The three-electron triangle integral as a single angular sum

1. The integral and the premises

Three electrons move around a nucleus fixed at the origin. Their distances from the nucleus are r₁, r₂ and r₃, and their distances from one another are r₁₂, r₂₃ and r₃₁ = r₁₃. Atomic units are used: lengths are in bohr, energies are in hartree, and the repulsion of electrons 2 and 3 is 1/r₂₃.

A basis function is called explicitly correlated if it contains an electron–electron distance as a factor. Let Φ be a product of three real spherical orbitals, and take the two basis functions r₁₂Φ and r₁₃Φ. The matrix element of 1/r₂₃ between them is the integral of Φ² r₁₂r₁₃/r₂₃ over nine coordinates. All three sides of the electron triangle appear in it, so each electron is coupled to both of the others. The general triangle integral is defined as

I = ∫ d³r₁ d³r₂ d³r₃ r₁^n₁ r₂^n₂ r₃^n₃ exp(−α₁r₁ − α₂r₂ − α₃r₃) r₁₂^j r₂₃^k r₃₁^l.   (1)

The derivation rests on three premises:

(a) The one-electron factors are of s type, meaning independent of direction, as written in (1).
(b) The decay constants α₁, α₂, α₃ are real and positive, and n₁, n₂, n₃ are non-negative integers.
(c) The powers j, k, l are integers not smaller than −1.

The angles are handled with the Legendre polynomials P_q(u), q = 0, 1, 2, …, normalised to P_q(1) = 1. They are complete on −1 ≤ u ≤ 1, satisfy |P_q(u)| ≤ 1 there, and obey the orthogonality relation

∫ P_a(u) P_b(u) du = 2δ_ab/(2a+1).   (2)

Integrals over u run from −1 to 1, and δ_ab is 1 for a = b and 0 otherwise. The polynomial P_q has degree q and parity (−1)^q, and its highest term is [1·3·…·(2q−1)/q!] u^q. The abbreviation P_q(12) stands for P_q(cos θ₁₂), where θ₁₂ is the angle between the position vectors of electrons 1 and 2. The volume element is d³r = r² dr dΩ, and the full solid angle is 4π.

2. Expanding one side of the triangle

Let r₋ be the smaller and r₊ the larger of r₁ and r₂, and put ρ = r₋/r₊ and u = cos θ₁₂. The law of cosines gives

r₁₂^j = r₊^j (1 − 2ρu + ρ²)^(j/2).   (3)

Configurations with two equal radii have zero volume and do not contribute to (1), so we take ρ < 1. The radial coefficient of order q is defined as the projection of (3) on P_q:

R(j,q; r₁,r₂) = (q + 1/2) ∫ r₁₂^j P_q(u) du.   (4)

The radii are dropped from the notation where no confusion can arise.

Step 1: the form of R. The bracket in (3) factorises as (1 − ρ exp(iθ₁₂))(1 − ρ exp(−iθ₁₂)). The binomial series for the power j/2 of each factor converges absolutely for ρ < 1, at a rate independent of the angle. Their product is therefore a power series in ρ that converges uniformly in u and may be projected term by term.

In an expansion of (3) in powers of ρ² − 2ρu, each factor u comes with one factor ρ, and the remaining factors ρ come in pairs. The coefficient of ρ^m thus contains u^m, u^(m−2) and so on, which makes it a combination of P_m, P_(m−2) and so on. Read in the other direction, this says that P_q is accompanied by ρ^q, ρ^(q+2) and so on. Hence

R(j,q) = Σ_s C(j,q,s) r₋^(q+2s) r₊^(j−q−2s),   s = 0, 1, 2, …,   (5)

with pure numbers C(j,q,s) that remain to be found.

Step 2: the first coefficient. By the binomial theorem, the term ρ^q u^q in the expansion of (1 − 2ρu + ρ²)^(j/2) has the coefficient (−j)(2−j)…(2q−2−j)/q!. Among the Legendre polynomials that accompany ρ^q, the power u^q occurs in P_q and in none of lower degree. Dividing by the highest coefficient of P_q gives

C(j,q,0) = Π_d (2d − j)/(2d + 1),   d = 0, 1, …, q−1,   (6)

where the empty product for q = 0 equals 1.

Step 3: the other coefficients. The distance r₁₂ depends on the difference of the two position vectors, so the Laplacians with respect to the two electrons give the same result: ∇₁² r₁₂^j = ∇₂² r₁₂^j. Take r₁ < r₂, where r₁₂^j is analytic and its series may be differentiated term by term. As a function of the direction of either electron, P_q(12) is a spherical harmonic of degree q. For any power κ it follows that

∇²[r^κ P_q] = [κ(κ+1) − q(q+1)] r^(κ−2) P_q = (κ − q)(κ + q + 1) r^(κ−2) P_q.

Now compare the coefficients of r₁^(q+2s) r₂^(j−q−2s−2) P_q on the two sides. For electron 1 this term comes from index s+1 in (5), with κ = q + 2s + 2. For electron 2 it comes from index s, with κ = j − q − 2s. Equating the two gives the recurrence

C(j,q,s+1) = C(j,q,s) (j − 2q − 2s)(j − 2s + 1)/[(2s + 2)(2q + 2s + 3)].   (7)

Step 4: where the sums stop. For odd j, the factor j − 2s + 1 in (7) vanishes at s = (j+1)/2, which is then the last index in (5). No factor in (6) vanishes for odd j, so every order q is present. For even j, which is non-negative by premise (c), the product (6) contains a zero as soon as q > j/2, and (7) then makes the whole of R(j,q) vanish. For even j and q ≤ j/2, the factor j − 2q − 2s ends the sum at s = j/2 − q. In all cases (5) is a finite sum, and its indices satisfy 2s ≤ j + 1.

For j = −1, each factor in (6) equals 1 and the sum ends at s = 0. For j = 1, the product (6) telescopes to −1/(2q−1), and (7) gives C(1,q,1) = 1/(2q+3). The two results are

R(−1,q) = ρ^q/r₊,   (8)

R(1,q) = r₊ ρ^q [ρ²/(2q+3) − 1/(2q−1)].   (9)

Step 5: a bound. Because j ≥ −1, every factor in (6) with d ≥ j/2 lies between 0 and 1, so C(j,q,0) stays bounded as q grows. The ratio in (7) tends to a finite limit as q grows, and it is applied at most (j+1)/2 times. There is therefore a constant B_j, independent of q, such that

|R(j,q)| ≤ B_j r₊^j ρ^q.   (10)

With |P_q| ≤ 1, this bound makes the Legendre series absolutely and uniformly convergent in the angle for ρ < 1. By completeness, its sum is the function that was projected:

r₁₂^j = Σ_q R(j,q; r₁,r₂) P_q(12).   (11)

The same expansion holds for r₂₃^k and for r₃₁^l.

3. The angular integral

Inserting three series of the form (11) into (1) produces a triple sum over orders a, b and c. The angular part of each term is the product P_a(12) P_b(23) P_c(31), which we integrate one electron at a time.

The addition theorem for orthonormal spherical harmonics Y_am separates the two directions in a Legendre polynomial:

P_a(12) = [4π/(2a+1)] Σ_m Y_am(1) Y*_am(2),   m = −a, …, a.

The star denotes complex conjugation. Write P_b(23) in the same way, with Y_bm′(2) Y*_bm′(3). The integral over the direction of electron 2 is then the integral of Y*_am(2) Y_bm′(2), which equals δ_ab δ_mm′. What remains is [4π/(2a+1)]² δ_ab Σ_m Y_am(1) Y*_am(3). A second use of the addition theorem turns this into

∫ dΩ₂ P_a(12) P_b(23) = [4π/(2a+1)] δ_ab P_a(13).   (12)

For electron 3, choose the polar axis along electron 1. The azimuth contributes 2π, and the polar integral is (2), so

∫ dΩ₃ P_a(13) P_c(31) = [4π/(2a+1)] δ_ac.

This result does not depend on the direction of electron 1, whose integral contributes a further 4π. Multiplying the three factors gives

∫ dΩ₁ dΩ₂ dΩ₃ P_a(12) P_b(23) P_c(31) = (4π)³ δ_ab δ_bc/(2a+1)².   (13)

A term survives when all three sides of the triangle carry the same order, and vanishes otherwise.

4. From three sums to one

The integrand of (1) is non-negative, so by Tonelli's theorem the angles may be integrated first. At fixed, distinct radii the three series converge absolutely and uniformly, so they may be multiplied out and integrated term by term. Equation (13) sets a = b = c, and the common order is called q:

∫ dΩ₁ dΩ₂ dΩ₃ r₁₂^j r₂₃^k r₃₁^l = (4π)³ Σ_q R(j,q; r₁,r₂) R(k,q; r₂,r₃) R(l,q; r₃,r₁)/(2q+1)².   (14)

The remaining factors of (1), including r² from each volume element, form the radial weight

w = r₁^(n₁+2) r₂^(n₂+2) r₃^(n₃+2) exp(−α₁r₁ − α₂r₂ − α₃r₃).

To exchange the sum over q with the radial integrals, we need an integrable bound. By (10), the magnitude of w times the three radial coefficients is at most

B_j B_k B_l w max(r₁,r₂)^j max(r₂,r₃)^k max(r₃,r₁)^l,

which does not depend on q. A maximum raised to a non-negative power is bounded by a polynomial in the radii. A maximum raised to the power −1 is bounded by 1/r₁, 1/r₂ or 1/r₃ for the first, second or third factor respectively, and w absorbs each of these. The bound is thus at most a polynomial times decaying exponentials, and it is integrable. Since Σ_q 1/(2q+1)² converges, the dominated convergence theorem permits the exchange and shows that I is finite:

I = Σ_q T_q,

T_q = [(4π)³/(2q+1)²] ∫ dr₁ dr₂ dr₃ w R(j,q; r₁,r₂) R(k,q; r₂,r₃) R(l,q; r₃,r₁).   (15)

Each radius runs from 0 to ∞.

The termination rule now follows from Step 4. If any of j, k, l is even and non-negative, its radial coefficient vanishes once q exceeds half that power. The sum (15) then ends at or before half the smallest even power. In particular, a power equal to zero leaves the single term q = 0.

5. The six radial orderings

Formula (5) distinguishes the smaller from the larger radius of each pair. We therefore split the radial domain into the 3! = 6 regions in which the three radii have a fixed order. Within a region, call the inner radius x, the middle radius y and the outer radius z, so that x < y < z.

Let J be the power of the distance between the inner and middle electrons, K that between the middle and outer electrons, and L that between the inner and outer electrons. Reading these powers from (1) gives:

inner, middle, outer     J   K   L
1, 2, 3                  j   k   l
1, 3, 2                  l   k   j
2, 1, 3                  j   l   k
2, 3, 1                  k   l   j
3, 1, 2                  l   j   k
3, 2, 1                  k   j   l

Use the summation indices s, t and p in (5) for the sides with powers J, K and L. A typical term in the product of the three radial coefficients then contains

x^(q+2s) y^(J−q−2s) · y^(q+2t) z^(K−q−2t) · x^(q+2p) z^(L−q−2p).

After multiplication by w, every term is a product of powers and exponentials over an ordered domain. Its integral defines the W function:

W(f,g,h; λ,μ,ν) = ∫ dx dy dz x^f y^g z^h exp(−λx − μy − νz),   0 < x < y < z < ∞.   (16)

Let the labels "in", "mid" and "out" mark the n and α of the inner, middle and outer electron. Collecting the powers of x, y and z gives

f = n_in + 2 + 2q + 2s + 2p,
g = n_mid + 2 + J − 2s + 2t,
h = n_out + 2 + K + L − 2q − 2t − 2p.   (17)

One ordering therefore contributes the finite sum

S_q(ordering) = Σ_s Σ_t Σ_p C(J,q,s) C(K,q,t) C(L,q,p) W(f,g,h; α_in,α_mid,α_out).   (18)

Adding the six regions gives the main result, valid under premises (a) to (c):

I = (4π)³ Σ_q (2q+1)^(−2) [S_q(123) + S_q(132) + S_q(213) + S_q(231) + S_q(312) + S_q(321)].   (19)

The digits list the inner, middle and outer electron. The sums over s, t and p are finite, so at most one infinite sum, the angular sum over q, remains.

6. Evaluating the W functions

The power h in (17) becomes negative for large q, but q cancels from g and from f + h. The limit 2s ≤ J + 1 of Step 4 gives g ≥ 1. The limit 2t ≤ K + 1, together with L ≥ −1, gives

f + h = n_in + n_out + 4 + K + L + 2s − 2t ≥ 2.

Equation (17) also shows that f ≥ 2.

Because g is a positive integer, the middle radius can be integrated in finite terms. Repeated integration by parts, for y from x to z, gives

∫ y^g exp(−μy) dy = Σ_d [g!/(d! μ^(g+1−d))] [x^d exp(−μx) − z^d exp(−μz)],   d = 0, …, g.   (20)

Next put x = ξz, so that dx = z dξ and ξ runs from 0 to 1. In the term with index d, both parts of the last bracket acquire the total power z^(D−1), where D = f + h + d + 2. The first part decays as exp(−[ν + (λ+μ)ξ]z) and carries an extra factor ξ^d. The second part decays as exp(−[μ + ν + λξ]z).

Since D is a positive integer, the integral of z^(D−1) exp(−σz) from 0 to ∞ equals (D−1)!/σ^D for any σ > 0. Applying this to both parts gives

W = Σ_d [g! (D−1)!/(d! μ^(g+1−d))] ∫ dξ ξ^f [ξ^d/(ν + (λ+μ)ξ)^D − 1/(μ + ν + λξ)^D],   (21)

with d = 0, …, g and 0 ≤ ξ ≤ 1. Both denominators are positive on this interval, and f is positive, so the integrand is a bounded rational function even when h is negative. Each T_q is thus a finite combination of one-dimensional integrals without singularities.

7. A terminating case as a check

Take j = k = l = 2. Equations (5) to (7) give R(2,0) = r₁² + r₂² and R(2,1) = −2r₁r₂, and the higher orders vanish. Dividing (14) by (4π)³ gives the average over all directions:

⟨r₁₂² r₂₃² r₃₁²⟩ = (r₁² + r₂²)(r₂² + r₃²)(r₃² + r₁²) − (8/9) r₁²r₂²r₃².   (22)

The same average can be found without Legendre polynomials. Write r₁₂² = r₁² + r₂² − 2r₁r₂ e₁·e₂ with unit vectors e₁ and e₂, do the same for the other sides, and multiply out. A term with one or two scalar products contains some unit vector once, so it averages to zero. The term with no scalar product is the first term of (22).

The term with three scalar products is −8r₁²r₂²r₃² (e₁·e₂)(e₂·e₃)(e₃·e₁). The average of the product of two Cartesian components of a unit vector is 1/3 for equal components and 0 for different ones. The three scalar products therefore average to 3 × (1/3)³ = 1/9. This reproduces the second term of (22) and confirms the weight 1/(2q+1)² at q = 1.

8. A non-terminating case and its remainder

For the operator r₁₂r₁₃/r₂₃ the powers are j = l = 1 and k = −1, all of them odd. Equation (9) can be rearranged to

R(1,q) = −r₊ ρ^q [4/(2q−1) + 1 − ρ²]/(2q+3).   (23)

For q ≥ 1 the bracket is positive, so both factors R(1,q) in (15) are negative. The factor R(−1,q) is positive by (8). Hence T_q > 0 for every q ≥ 1, the series does not terminate, and its partial sums approach I from below.

At fixed radii, both ρ^q and the bracket in (23) decrease as q grows from 1. Therefore (2q+3)|R(1,q)| decreases with q, and so does R(−1,q). By (15), the product (2q+1)²(2q+3)² T_q decreases as well. If the sum is cut off at an order Q ≥ 1, each omitted term obeys

T_q < T_Q (2Q+1)²(2Q+3)²/[(2q+1)²(2q+3)²],   q > Q.

To add these bounds, put A = 2q + 1 and use the identity

1/A³ − 1/(A+2)³ = 6/[A²(A+2)²] + 8/[A³(A+2)³].

It shows that 1/[A²(A+2)²] is less than one sixth of the difference on the left. Summed over A = 2Q+3, 2Q+5, …, these differences telescope to 1/(2Q+3)³. The remainder is thus bounded in terms of the last term kept:

0 < I − (T_0 + … + T_Q) < T_Q (2Q+1)²/[6(2Q+3)].   (24)

9. Numerical illustration: lithium

As a model of the lithium atom, place two electrons in a 1s orbital and the third in a nodeless 2s orbital:

Φ = exp(−ζr₁) · exp(−ζr₂) · r₃ exp(−ζ′r₃).

The orbital exponents are assumed parameters, ζ = 2.69 for both inner-shell electrons and ζ′ = 0.64 for the third, in inverse bohr. The function Φ is taken as a plain product, without spin factors or antisymmetrisation, and the numbers below belong to this model function.

We compute the mean value M of r₁₂r₁₃/r₂₃ with the weight Φ². Squaring Φ doubles the exponents, so in (1) we have α₁ = α₂ = 5.38 and α₃ = 1.28, with n₁ = n₂ = 0 and n₃ = 2. The normalisation integral factorises into three one-electron integrals:

N = ∫ Φ² d³r₁ d³r₂ d³r₃ = (4π)³ (2!/α₁³)(2!/α₂³)(4!/α₃⁵) = 2.28643.

The mean value is M = I/N = Σ_q T_q/N, and it has the dimension of a length.

Each of the two sides with power 1 supplies two coefficients C, and the side with power −1 supplies one. Every ordering thus contains four W functions, and every order q contains 24. For the ordering 123, equations (17) and (18) give

S_q(123) = W(2q+2, 3, 4−2q)/(2q−1)²
  − [W(2q+4, 3, 2−2q) + W(2q+4, 1, 4−2q)]/[(2q−1)(2q+3)]
  + W(2q+6, 1, 2−2q)/(2q+3)²,

where each W has the decay constants α₁, α₂, α₃ in that order. The other five orderings follow from the table in section 5. Numerical quadrature of (21) gives these contributions, in bohr:

ordering   part of T_0/N   part of T_1/N
123        0.40548        9.463 × 10⁻⁴
132        0.0038805        5.415 × 10⁻⁵
213        0.41471        9.194 × 10⁻⁴
231        0.0069150        7.536 × 10⁻⁵
312        4.3289 × 10⁻⁴        1.024 × 10⁻⁵
321        7.3668 × 10⁻⁴        1.722 × 10⁻⁵

The two orderings in which the 2s electron is outermost supply 98.6 percent of T_0. Adding the six orderings at each order gives the angular series, again in bohr:

q   T_q/N   partial sum
0   0.832152397   0.832152397
1   0.0020227   0.834175120
2   7.748 × 10⁻⁶   0.834182868
3   3.20 × 10⁻⁷   0.834183188
4   3.43 × 10⁻⁸   0.834183222

By (4), the term q = 0 is the value obtained when each of the three distance factors is replaced by its own angular average. It supplies 99.757 percent of the last partial sum, and the rest comes from the angular coupling around the triangle.

How fast does the angular series converge, and how large can the omitted terms be? The plot shows the computed terms T_q/N for ζ = 2.69 and ζ′ = 0.64 on a logarithmic scale, together with the bounds of section 8 for Q = 1 and Q = 4, each of which passes through the term q = Q and limits all later terms from above. The terms fall by more than seven orders of magnitude from q = 0 to q = 4, those with q > 1 lie well below the curve for Q = 1, and all omitted terms must lie below the curve for Q = 4.

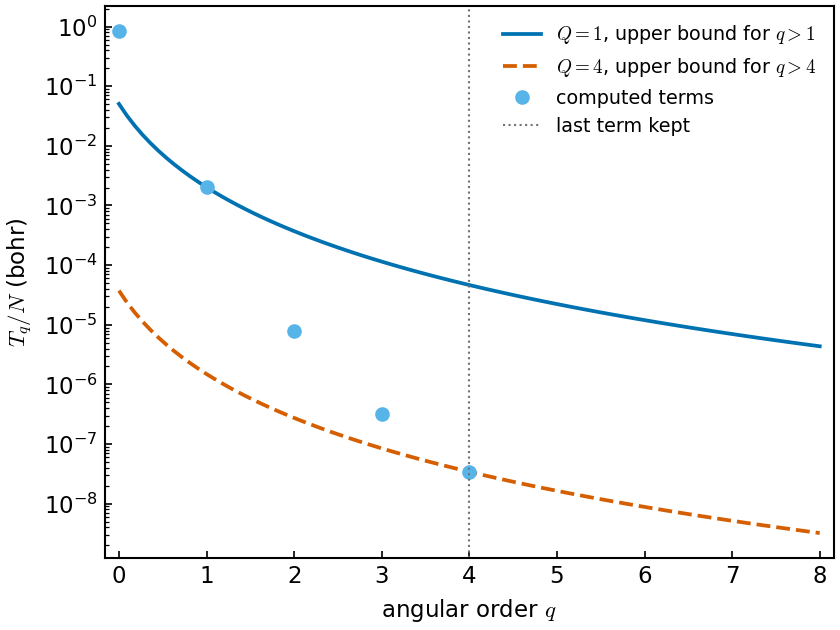

With Q = 4, inequality (24) limits the sum of all omitted terms of M to less than 4.2 × 10⁻⁸ bohr. For the model function, the triangle integral is I = 1.90730 in atomic units, and the mean value of r₁₂r₁₃/r₂₃ lies in the interval

0.834183222 bohr < M < 0.834183264 bohr.